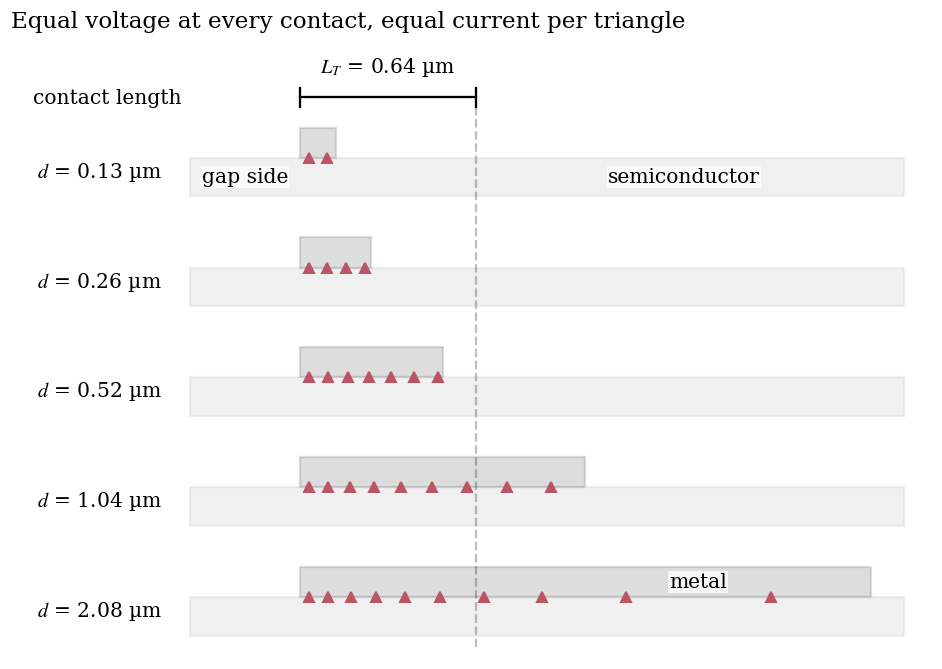

How much resistance does the 0.52 µm contact add to a device? The drawing gives no resistances, but it holds enough to estimate one. It comes from a model of a metal on a heavily doped, silicon-like semiconductor at 500 K, with image-force lowering of the barrier left out. The semiconductor layer has a sheet resistance $R_s = 1100\ \Omega$ per square.

**Long contact.** Current enters from the gap side and leaks up into the metal over the transfer length $L_T$, the bar at the top. A contact much longer than this has the resistance of a strip of bare layer of length $L_T$. Multiplied by the contact width, that is

$$R_s L_T = 1100\ \Omega \times 0.64\ \text{µm} \approx 704\ \Omega\,\text{µm}.$$

The bottom row, over three transfer lengths long, is practically at this limit, with ten triangles.

**The 0.52 µm contact.** At equal voltage, resistance goes inversely with current, so count triangles. The middle row has seven:

$$704\ \Omega\,\text{µm} \times \frac{10}{7} \approx 1.0\ \text{k}\Omega\,\text{µm}.$$

Each triangle sits at the middle of its share of the current, so a count is good to half a triangle. That puts the result between 0.94 and 1.08 kΩ µm.

**A new case.** Suppose poorer processing quadruples the specific contact resistance $\rho_c$ (interface resistance times area) and leaves $R_s$ alone. Since $L_T = \sqrt{\rho_c/R_s}$, the transfer length doubles, and so does the long-contact limit, to 1408 Ω µm. The fraction of the limiting current that a contact collects depends only on $d/L_T$, where $d$ is its length. The 0.52 µm contact now collects the fraction shown one row higher, at $d = 0.26$ µm. Count those triangles, divide 1408 Ω µm by their number over ten, and you get about 3.5 kΩ µm, with a reading range of 3.1 to 4.0.

The fourfold worse interface thus costs this contact a factor of about 3.5. A very long contact would pay only a factor of 2, a very short one the full 4.

The run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
